Bending rigidity of an N-layer stack

A stack of N identical layers, each with two-dimensional stiffness C₁₁ and intrinsic bending rigidity D₁, at spacing d, has the bending rigidity

  D_lock = N D₁ + C₁₁ d² N(N² − 1)/12    (1)

when the layers cannot slide over one another, and

  D_free = N D₁    (2)

when they slide freely. At large N the first tends to the plate law E t³/[12(1 − ν²)], with thickness t = Nd, in-plane Young's modulus E and in-plane Poisson ratio ν.

Route A obtains (1) and (2) by rolling the stack onto a cylinder and minimising its energy. Route B obtains them as two limits of the linear response to a periodic load, with a finite shear stiffness between the layers.

1. Model and conventions

The layers are continuous elastic sheets parallel to the xy-plane, numbered j = 1, …, N, with N ≥ 2. In the flat stack they lie at the heights

  zⱼ = [j − (N + 1)/2] d,

so that z = 0 is the mid-surface. Each layer of the flat stack is free of stress. All deformations depend on x alone and involve no displacement along y. The bending is therefore cylindrical, and the strain along y is zero.

Each layer is isotropic in its plane. With strain ε along x and curvature κ, it stores the energy

  g = ½ C₁₁ ε² + ½ D₁ κ²    (3)

per unit area of the undeformed sheet. C₁₁ is a force per length, D₁ is an energy, and both are positive. We take each layer to be symmetric under reflection in its own plane. This reflection reverses κ and preserves ε, so it forbids a term in εκ.

The distance between neighbouring layers, measured along their normal, stays equal to d. The interaction between neighbours depends on their slip alone, which is the tangential offset between two material points that faced each other in the flat stack. "Locked" means that the slip is held at zero. "Free" means that slip costs no energy.

The rigidity D of the stack is defined through its energy per unit area, G = ½ D κ², to second order in the curvature κ of the mid-surface, after the in-plane displacements have relaxed as far as the constraints allow.

2. Route A: energy of a stack rolled onto a cylinder

Step A1. Geometry

Take a strip of undeformed length L along x and bend it so that its mid-surface lies on a cylinder of radius R = 1/κ, with z pointing away from the axis. Because the spacing is fixed, the layers form concentric arcs of radii R + zⱼ. If layer j subtends the angle θⱼ, its length is (R + zⱼ)θⱼ. Its strain and curvature are then

  εⱼ = (R + zⱼ)θⱼ/L − 1,    κⱼ = κ/(1 + κzⱼ).    (4)

The radius fixes the curvatures, and the angles θⱼ remain to be determined. Since κⱼ = κ + O(κ²), the bending terms of (3) add up to ½ N D₁ κ² at second order, whatever the angles are.

Step A2. Locked layers

Without slip, points that faced each other in the flat stack lie on a common radius of the cylinder. All layers therefore subtend the same angle θ. Write Rθ = L(1 + ε₀), which defines the strain ε₀ of the mid-surface. Equation (4) becomes

  εⱼ = (1 + ε₀)(1 + κzⱼ) − 1 = ε₀ + κzⱼ + ε₀κzⱼ.

The last term is of second order in the small quantities ε₀ and κ, so it first enters the energy at third order. Summing (3) over the layers gives, at second order,

  G = ½ C₁₁ (N ε₀² + 2ε₀κ Σ zⱼ + κ² Σ zⱼ²) + ½ N D₁ κ².    (5)

The heights are symmetric about zero, so Σ zⱼ = 0 and the cross term vanishes. The minimum over ε₀ lies at ε₀ = 0. The mid-surface thus keeps its length, the layers outside it are stretched, and those inside it are compressed. The net force along the strip, C₁₁ Σ εⱼ per unit width, vanishes at first order in κ.

Step A3. The sum over heights

With Σ j = N(N + 1)/2 and Σ j² = N(N + 1)(2N + 1)/6,

  Σ zⱼ² = d² [Σ j² − N(N + 1)²/4]
     = d² N(N + 1) [2(2N + 1) − 3(N + 1)]/12
     = d² N(N² − 1)/12.    (6)

Putting ε₀ = 0 and (6) into (5),

  G = ½ [N D₁ + C₁₁ d² N(N² − 1)/12] κ².

Comparison with G = ½ D κ² gives (1). Its first term is the cost of curving each layer. Its second term, which we call the stretching term, is the cost of changing the lengths of the layers that lie off the mid-surface.

Step A4. Free layers

If slip costs nothing and the ends of the layers are unconstrained, the N angles θⱼ are independent variables. Each stretching energy ½ C₁₁ εⱼ² then takes its minimum, zero, at

  θⱼ = L/(R + zⱼ).

Every layer keeps its length L, and the outer layers subtend smaller angles than the inner ones. What remains is G = ½ N D₁ κ², which gives (2).

3. Route B: linear response to a periodic load

Step B1. Slip and rotational invariance

Start again from the flat stack. Let uⱼ(x) be the displacement of layer j along x and w(x) the displacement along z, which is common to all layers because the spacing is fixed. A prime denotes d/dx. To first order, layer j has the strain uⱼ′ and the curvature −w″, where the sign matches that of route A. The second-order part of the strain does not enter the quadratic energy, because the flat layers carry no stress.

The normal to a layer with slope w′ points along (−w′, 1) in the xz-plane. Followed over the distance d from a material point of layer j, it meets layer j + 1 at the horizontal displacement uⱼ − d w′. The material point that originally stood there has moved by uⱼ₊₁. The slip is the difference,

  sⱼ = uⱼ₊₁ − uⱼ + d w′,    j = 1, …, N − 1.    (7)

A rigid rotation through a small angle φ has w = φx and uⱼ = −φzⱼ. It gives sⱼ = −φd + φd = 0, so an energy built from (7) is invariant under such rotations.

Give each interface the energy ½ K sⱼ² per unit area. The shear stiffness K is a force per length cubed. The energy per unit area of the stack is

  G = ½ C₁₁ Σ (uⱼ′)² + ½ N D₁ (w″)² + ½ K Σ sⱼ²,    (8)

where the first sum runs over the N layers and the second over the N − 1 interfaces.

Step B2. The response function

Apply a force f cos qx per unit area along z, with q > 0. The energy (8) is quadratic and invariant under translation, so the response has the same wavevector. Symmetry under x → −x makes w even and uⱼ odd:

  w = W cos qx,    uⱼ = Uⱼ sin qx.

A single sheet of rigidity D under this load has the mean energy ¼ D q⁴ W² − ½ f W, including the potential of the load. Its minimum lies at f = D q⁴ W. We accordingly define the wavevector-dependent rigidity of the stack by

  D(q) = f/(q⁴ W).    (9)

The slips are sⱼ = Sⱼ sin qx. Averaging (8) over a period replaces sin² and cos² by ½, and the mean energy with the load becomes ½ (Φ − f W), where

  Φ = ½ [C₁₁ q² Σ Uⱼ² + N D₁ q⁴ W² + K Σ Sⱼ²],
  Sⱼ = Uⱼ₊₁ − Uⱼ − q d W.    (10)

Φ is positive definite in the amplitudes Uⱼ and W, so the mean energy has a single stationary point, which is its minimum. The two outer faces have no neighbours, and we express this by setting S₀ = S_N = 0. The conditions ∂Φ/∂Uⱼ = 0 and ∂Φ/∂W = f then read

  C₁₁ q² Uⱼ + K (Sⱼ₋₁ − Sⱼ) = 0,    j = 1, …, N,    (11)

  f = N D₁ q⁴ W − K q d Σ Sⱼ.    (12)

If the Uⱼ were clamped at zero, each slip amplitude would be −q d W, and (12) would give f/W = N D₁ q⁴ + (N − 1) K d² q². The term in q² would make D(q) diverge as q → 0. A finite long-wave rigidity therefore requires the in-plane relaxation described by (11).

Step B3. Eliminating the in-plane displacements

For K > 0, define the shear length ℓ and a dimensionless wavevector p by

  ℓ = √(C₁₁/K),    p = qℓ.

Subtract (11) for layer j from (11) for layer j + 1, substitute Uⱼ₊₁ − Uⱼ = Sⱼ + q d W and divide by K. This leaves an equation for the slips,

  (2 + p²) Sⱼ − Sⱼ₋₁ − Sⱼ₊₁ = −p² q d W.

With Sⱼ = −p² q d W yⱼ it becomes

  (2 + p²) yⱼ − yⱼ₋₁ − yⱼ₊₁ = 1,    y₀ = y_N = 0,    (13)

for j = 1, …, N − 1. Insert the same expression for Sⱼ into (12) and use K p² = C₁₁ q². Both terms now carry the factor q⁴ W, and (9) gives

  D(q) = N D₁ + C₁₁ d² F(p),    F(p) = Σ yⱼ.    (14)

The relaxation has removed the term in q² from f/W.

In matrix form, (13) is (T + p²) y = (1, …, 1), where T has N − 1 rows, with 2 on the diagonal and −1 next to it. Substitution shows that the eigenvectors of T have the components sin(mπj/N), with the eigenvalues

  τₘ = 4 sin²[mπ/(2N)],    m = 1, …, N − 1.

All τₘ are positive. Equation (13) therefore has a unique solution, which is continuous in p down to p = 0.

Step B4. The two limits

First let q → 0 at fixed K > 0, so that p → 0. Equation (13) then says that the second difference of yⱼ is −1. The solution that vanishes at both ends is the parabola yⱼ = j(N − j)/2. Summing over j = 1, …, N − 1,

  F(0) = ½ [N²(N − 1)/2 − N(N − 1)(2N − 1)/6]
     = N(N − 1) [3N − (2N − 1)]/12
     = N(N² − 1)/12.

With this value, (14) is (1).

Now set K = 0 at fixed q. Equation (11) gives Uⱼ = 0, and (12) gives f = N D₁ q⁴ W. By (9), this is (2), at every wavevector.

Step B5. Between the limits

For p > 0, define μ by p = 2 sinh(μ/2), so that 2 + p² = 2 cosh μ. The constant 1/p² is a particular solution of (13), and exp(±μj) solve the homogeneous equation. The combination that vanishes at j = 0 and j = N is

  yⱼ = {1 − cosh[μ(j − N/2)]/cosh(Nμ/2)}/p².

The sum may be extended to j = 0, …, N, since the end terms are zero. The geometric series gives

  Σ cosh[μ(j − N/2)] = sinh[(N + 1)μ/2]/sinh(μ/2)
     = cosh(Nμ/2) + sinh(Nμ/2)/tanh(μ/2),

and hence

  F(p) = [N − tanh(Nμ/2)/tanh(μ/2)]/p².    (15)

To bound F, expand the vector (1, …, 1) in the normalised eigenvectors of T, with coefficients aₘ. Then Σ aₘ² = N − 1 and

  F(p) = Σ aₘ²/(τₘ + p²).    (16)

No term grows with p, so D(q) falls monotonically from D_lock towards D_free as q increases. Since τₘ ≥ τ₁ > 0, equation (16) also gives

  F(0)/(1 + p²/τ₁) ≤ F(p) < (N − 1)/p².    (17)

By the lower bound, the stack responds as locked when qℓ ≪ 2 sin[π/(2N)]. For large N this means a wavelength much longer than 2Nℓ. By the upper bound, D(q) − D_free is less than (N − 1) K d²/q², so the stack responds as free when q² ≫ K d²/D₁.

The limits q → 0 and K → 0 thus do not commute. Taking q → 0 first gives (1), however small the positive K is. Taking K → 0 first gives (2).

Step B6. The flexural phonon

Give each layer a mass ρ per unit area and remove the load. A vibration of angular frequency ω obeys ∂Φ/∂Uⱼ = ρω² Uⱼ and ∂Φ/∂W = Nρω² W. These are (11) and (12) with C₁₁ q² replaced by C₁₁ q² − ρω² and f replaced by Nρω² W.

Rayleigh's principle, with the static solution as the trial vector, bounds the lowest branch by Nρω² ≤ D(q) q⁴. On this branch ρω²/(C₁₁ q²) therefore vanishes as q → 0, and the replacement in (11) drops out. For K > 0,

  ω²/q⁴ → D_lock/(Nρ)    as q → 0.    (18)

The leading coefficient of the flexural dispersion is thus set by the locked rigidity.

4. The plate law

For general normal strains ε_x and ε_y, an isotropic layer stores ½ C₁₁ (ε_x² + ε_y²) + C₁₂ ε_x ε_y per unit area, with |C₁₂| < C₁₁ for stability. Under uniaxial stress along x, minimising over ε_y gives ε_y = −ν ε_x with ν = C₁₂/C₁₁. The force per unit width is then C₁₁ (1 − ν²) ε_x. We assign the thickness d to each layer, so that

  t = Nd,    E = C₁₁ (1 − ν²)/d.

A homogeneous plate with these in-plane constants, bent with ε_x = κz and ε_y = 0, stores ½ E κ² z²/(1 − ν²) per unit volume. Integrating from z = −t/2 to t/2 gives its rigidity,

  D_plate = E t³/[12(1 − ν²)] = C₁₁ d² N³/12.    (19)

Dividing (1) by (19),

  D_lock/D_plate = 1 + (η − 1)/N²,    η = 12 D₁/(C₁₁ d²).    (20)

The locked stack approaches the plate law with a relative difference proportional to 1/N². If η = 1, each layer has the rigidity of a homogeneous slab of thickness d, and the plate law holds at every N. For the free stack D_free/D_plate = η/N², which tends to zero.

5. Example: a model bilayer channel

For N = 2 there is a single interface, and (13) gives F = 1/(2 + p²). The rigidity is

  D(q) = 2D₁ + (C₁₁ d²/2)/(1 + q²ℓ²/2).    (21)

Consider a model two-dimensional semiconductor channel with the assumed parameters C₁₁ = 120 N/m, D₁ = 10 eV, d = 0.6 nm and K = 10¹⁹ N/m³. All numbers below belong to this model.

The free bilayer has D_free = 20 eV and the locked bilayer has D_lock = 155 eV, which is 7.74 times as much. On a cylinder of radius 50 nm, the two locked layers carry the strains ±d/(2R) = ±0.60 %.

The shear length is ℓ = 3.46 nm. By (21), the stretching term falls to half its long-wave value at qℓ = √2, that is, at the wavelength √2 πℓ = 15.4 nm.

The table extends the model to thicker stacks. D(q) is evaluated from (14) and (15) at the wavelength 2π/q = 100 nm, where p = 0.218.

  N | D_free (eV) | D(q) (eV) | D_lock (eV) | D_lock/D_plate
  2 | 20 | 152 | 155 | 0.861
  3 | 30 | 545 | 569 | 0.938
  5 | 50 | 2450 | 2750 | 0.978
  10 | 100 | 1.52 × 10⁴ | 2.23 × 10⁴ | 0.994
  20 | 200 | 6.28 × 10⁴ | 1.80 × 10⁵ | 0.999

Here η = 0.445, which is less than one, so by (20) the locked rigidity approaches the plate law from below. At this fixed wavelength, D(q)/D_lock falls from 0.980 for two layers to 0.350 for twenty. A wavelength long enough to lock the bilayer to within a few percent thus leaves the twenty-layer stack with less than half of its locked rigidity.

The crossover of step B5 is plotted as D(q) against the wavelength 2π/q for the five stacks of the table, with the same C₁₁, D₁, d and K, so that ℓ = 3.46 nm; the vertical line marks the table's wavelength of 100 nm. Each curve rises from near D_free = N D₁ at short wavelengths to a plateau at D_lock at long ones. The thicker the stack, the longer the wavelength at which it reaches this plateau, in line with the condition that the wavelength be much longer than 2Nℓ at large N.

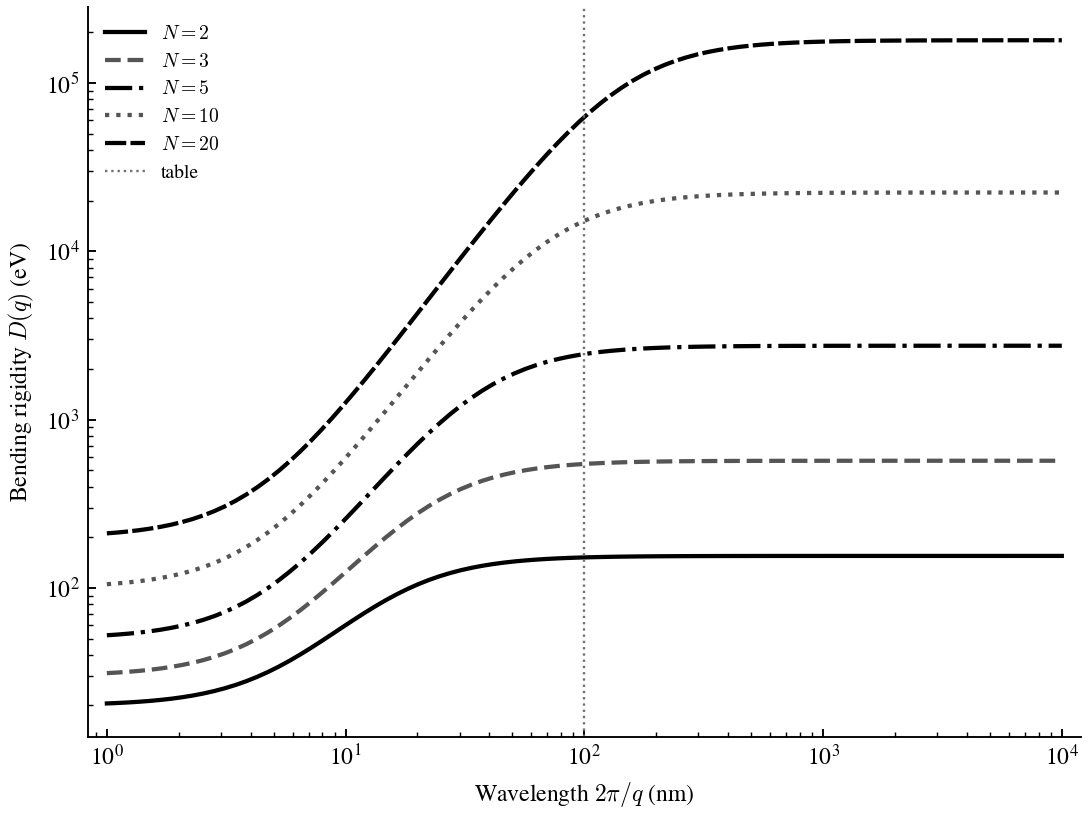

6. What each route assumes

Both routes

Both use the model of section 1: identical, stress-free, continuous layers that are isotropic in their planes and obey (3), cylindrical bending, a fixed spacing, and an interlayer energy that depends on slip alone. C₁₁ and D₁ are the constants of a layer within the stack and are taken to be the same for every j and N. Both routes keep the energy to second order in the deformation. The plate law (19) adds the convention t = Nd, which also enters the definition of E.

Route A

Route A assumes a uniform curvature and concentric layers. Its expansion requires κ(N − 1)d/2 ≪ 1, which is the condition that the outermost locked layers are weakly strained. The angle through which the strip turns need not be small.

It needs no law for the interlayer force, because the state of the interfaces is a premise: either the slip vanishes everywhere, including at the ends, or it costs nothing and the ends are unconstrained. For this reason its results contain no length that would decide between (1) and (2).

Such a length appears when the slip of step A4 is charged the energy of step B1. With the layers in register at the middle of the strip, the point at arc length x on layer j lies at the angle x/(R + zⱼ). Neighbouring layers then slip by −κdx, to first order in κ. Averaged over −L/2 ≤ x ≤ L/2, this costs (N − 1) K κ² d² L²/24 per unit area, whereas the stretching in the locked state costs C₁₁ κ² d² N(N² − 1)/24. The two are equal at

  L = ℓ √[N(N + 1)],

which is 8.49 nm for the model bilayer. In a longer strip, the locked configuration has the lower energy of the two.

Route B

Route B assumes a stack that is infinite along x, so it involves no end conditions. It requires small slopes and strains, and slips small enough for the harmonic law ½ K sⱼ², with the same K at every interface and coupling between nearest neighbours alone. It treats the layers as continua at the wavelength considered. Equation (18) further assumes that the mass of each layer moves with the displacement (uⱼ, w) of its own plane.

It assumes neither a strain profile nor a neutral surface, and both follow from its equations. Summing (11) over the layers gives Σ Uⱼ = 0. As p → 0, the ratio Sⱼ/(q d W) = −p² yⱼ vanishes, so Uⱼ₊₁ − Uⱼ → q d W. Together these give Uⱼ → q W zⱼ, and the strain becomes

  uⱼ′ → q² W zⱼ cos qx = −w″ zⱼ = κ(x) zⱼ.

This is the strain profile of step A2 with ε₀ = 0. The absence of slip, which route A takes as a premise for (1), is in route B a consequence of the long-wave limit at any positive K.